**Constancy of Q·f from damped polar modes**

**Statement**

An insulating crystal carries polar modes j = 1, 2, …, n with angular frequencies ω_j > 0, damping rates γ_j > 0 and contributions Δε_j > 0 to the static relative permittivity. The higher-lying electronic response adds a real constant ε_∞ > 0. The static relative permittivity is

ε_s = ε_∞ + Σ_j Δε_j.

Let ω = 2πf be the angular frequency of the applied field, and let Q = 1/tan δ be the quality factor of the dielectric alone. To leading order in ω,

tan δ = (ω/ε_s) Σ_j Δε_j γ_j/ω_j²   (1)

Q f = K, with K = ε_s / [2π Σ_j Δε_j γ_j/ω_j²]   (2)

If ε_∞, Δε_j, ω_j and γ_j do not depend on ω, neither does K. The first correction to Q f is of relative order ω².

With the cyclic quantities f_j = ω_j/2π and g_j = γ_j/2π, the same constant reads

K = ε_s / Σ_j (Δε_j g_j/f_j²).   (3)

Suppose the lowest mode softens, so that ω_1 decreases, while γ_1, the strength S = Δε_1 ω_1² and all data of the other modes stay fixed. Then K falls, provided that at the start γ_j/ω_j² ≤ γ_1/ω_1² for every other mode j.

**Conventions and model**

The field lies along a principal dielectric axis, so that the permittivity is a scalar. Time dependence is e^(−iωt), the relative permittivity is ε = ε′ + iε″ with ε″ > 0 for loss, and tan δ = ε″/ε′. The vacuum permittivity is ε₀. The polarisation P_j of mode j obeys

P̈_j + γ_j Ṗ_j + ω_j² P_j = ε₀ Δε_j ω_j² E,   (4)

where E is the macroscopic field. The displacement is D = ε₀ ε_∞ E + Σ_j P_j. For a constant field, (4) gives P_j = ε₀ Δε_j E, which confirms the meaning of Δε_j.

**First derivation: expansion of the complex permittivity**

Put E = Re(E₀ e^(−iωt)) and P_j = Re(p_j e^(−iωt)) with E₀ real. Equation (4) becomes

(ω_j² − ω² − iγ_j ω) p_j = ε₀ Δε_j ω_j² E₀.

Solving for p_j and adding the contributions to D gives

ε(ω) = ε_∞ + Σ_j Δε_j ω_j² / (ω_j² − ω² − iγ_j ω).   (5)

Define z_j = (ω² + iγ_j ω)/ω_j². Each term of the sum is Δε_j/(1 − z_j). For |z_j| < 1 it equals the geometric series Δε_j (1 + z_j + z_j² + z_j³ + …).

The powers of ω are now collected. The term z_j supplies iγ_j ω/ω_j² and ω²/ω_j². The term z_j² supplies −γ_j² ω²/ω_j⁴ and 2iγ_j ω³/ω_j⁴. The term z_j³ supplies −iγ_j³ ω³/ω_j⁶. Hence

ε′ = ε_s + ω² Σ_j Δε_j (1/ω_j² − γ_j²/ω_j⁴) + O(ω⁴)

ε″ = ω Σ_j Δε_j γ_j/ω_j² + ω³ Σ_j Δε_j (γ_j/ω_j²)(2/ω_j² − γ_j²/ω_j⁴) + O(ω⁵).

The ratio of the leading terms is (1). Since Q f = ω/(2π tan δ), the factor ω cancels and (2) follows.

The next terms give the leading deviation from constancy:

Q f = K [1 − (b − a) ω² + O(ω⁴)],   (6)

a = (1/ε_s) Σ_j Δε_j (1/ω_j² − γ_j²/ω_j⁴)

b = [Σ_j Δε_j (γ_j/ω_j²)(2/ω_j² − γ_j²/ω_j⁴)] / [Σ_j Δε_j γ_j/ω_j²].

This completes the first proof.

**Second derivation: energy lost in a slow cycle**

This route works with real functions of time and does not use (5). Multiply (4) by Ṗ_j/(ε₀ Δε_j ω_j²). The result is a power balance per unit volume:

d/dt [(Ṗ_j² + ω_j² P_j²)/(2ε₀ Δε_j ω_j²)] + γ_j Ṗ_j²/(ε₀ Δε_j ω_j²) = E Ṗ_j.   (7)

The bracket is the energy held by the mode, the second term is the power lost to friction, and the right side is the power supplied by the field. In a periodic state the bracket returns to its value after each cycle, so the work done on the mode equals its friction loss.

Let E = E₀ cos ωt and write P_j = ε₀ Δε_j E + r_j cos ωt + s_j sin ωt. Insertion in (4) gives

(ω_j² − ω²) r_j + γ_j ω s_j = ε₀ Δε_j E₀ ω²

(ω_j² − ω²) s_j − γ_j ω r_j = ε₀ Δε_j E₀ γ_j ω.

As ω → 0, s_j is of order ω and r_j of order ω². Therefore

Ṗ_j = −ε₀ Δε_j E₀ ω sin ωt + O(ω²).

The integral of sin² ωt over one period is π/ω. The friction loss of mode j per cycle and volume is thus, to leading order,

W_j = [γ_j/(ε₀ Δε_j ω_j²)] (ε₀ Δε_j E₀ ω)² (π/ω) = π ε₀ E₀² ω Δε_j γ_j/ω_j².   (8)

The part ε₀ ε_∞ E of the displacement is in phase with the field and takes up no net work. The total loss is W = Σ_j W_j.

At the field maximum the leading energy of mode j is P_j²/(2ε₀ Δε_j) = ½ ε₀ Δε_j E₀². The part ε_∞ stores ½ ε₀ ε_∞ E₀². Together they make

U = ½ ε₀ ε_s E₀².

It remains to connect W and U with tan δ. In the stated sign convention, D = ε₀ E₀ (ε′ cos ωt + ε″ sin ωt). The work per cycle, the integral of E Ḋ over one period, is π ε₀ ε″ E₀². Equating it to W gives ε″. Since r_j → 0, the in-phase part of D gives ε′ → ε_s. Consequently, to leading order,

tan δ = W/(2πU) = (ω/ε_s) Σ_j Δε_j γ_j/ω_j².

This is (1), and Q f = f/tan δ gives (2). The cancellation has a direct reading: the loss per cycle grows in proportion to ω because the friction force is proportional to velocity, while the stored energy tends to a constant.

**Proof of the softening rule**

Set x = 1/ω_1², α = ε_∞ + Σ_{j≠1} Δε_j and β = Σ_{j≠1} Δε_j γ_j/ω_j². At fixed strength S, Δε_1 = S x, and (2) becomes

K(x) = (α + S x) / [2π (β + S γ_1 x²)].

Differentiation gives

dK/dx = S [β − γ_1 x (2α + S x)] / [2π (β + S γ_1 x²)²].   (9)

If γ_j/ω_j² ≤ γ_1 x for all j ≠ 1, then β ≤ γ_1 x Σ_{j≠1} Δε_j < γ_1 x α. The bracket in (9) is negative, so K falls as x rises. Softening increases γ_1 x, so the condition remains satisfied along the way.

For x → ∞, the product K x tends to 1/(2πγ_1). Deep in the softening, K therefore approaches ω_1²/(2πγ_1) = f_1²/g_1. The limit ω → 0 is taken first, so the field stays slow compared with the softened mode.

**Worked model**

Consider a model oxide dielectric for a microwave capacitor on a chip. All its parameters are assumed: ε_∞ = 5 and the three modes below.

| Mode j | Δε_j | f_j (THz) | g_j (THz) | Share of the loss sum (%) |
|---|---|---|---|---|
| 1 | 22 | 4 | 0.4 | 88.3 |
| 2 | 8 | 8 | 0.5 | 10.0 |
| 3 | 3 | 15 | 0.8 | 1.71 |

The static permittivity is ε_s = 38. The loss sum in (3) is 0.623 THz⁻¹, so K = 60.98 THz. The next table evaluates the full permittivity (5), without expansion.

| f (GHz) | Q | Q f (THz) | 1 − Q f/K |
|---|---|---|---|
| 1 | 6.10 × 10⁴ | 60.98 | 7.4 × 10⁻⁸ |
| 10 | 6100 | 60.98 | 7.4 × 10⁻⁶ |
| 100 | 609 | 60.93 | 7.4 × 10⁻⁴ |
| 1000 | 56.5 | 56.51 | 0.073 |

In cyclic units, (6) predicts a leading relative decrease of κf², with κ = 0.0736 THz⁻² for this model.

The full Q f runs flat along K at low frequency and bends down as f approaches the lowest mode. The plot shows Q f from (5) against f, together with K and the corrected form K(1 − κf²), for ε_∞ = 5 and the mode data of the first table. The corrected form follows the start of the bend closely, then drops below the full curve towards the right edge.

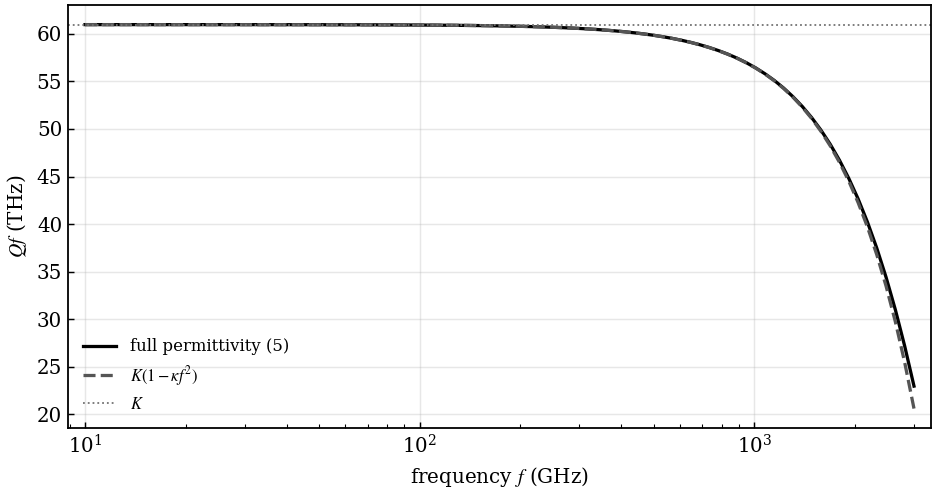

Now let the lowest mode soften to an assumed f_1 = 3 THz at fixed strength and damping. Its contribution Δε_1 rises to 39.1, and ε_s rises to 55.1. The permittivity grows by a factor 1.45, but the loss sum grows by a factor 2.91. The constant falls to K = 30.4 THz. The starting data satisfy the condition of the softening rule, since g_1/f_1² is the largest of the three ratios g_j/f_j².

**What each route assumes**

Both routes assume linear response, independent modes obeying (4), positive frequencies, viscous damping with constant rates, and a real constant ε_∞. Both describe the steady state at low frequency and count the loss of these modes alone. Conductor loss, radiation and other dielectric loss processes are outside Q as used here.

The first route further uses complex amplitudes and the convergence condition |z_j| < 1 for each mode. It needs no expression for stored energy, and its higher terms yield the correction (6).

The second route further uses the mode energy in (7) and a periodic state that follows the field as ω → 0. It needs neither the complex response function nor a geometric series. As carried out here, it yields the leading term and identifies friction as the source of the loss.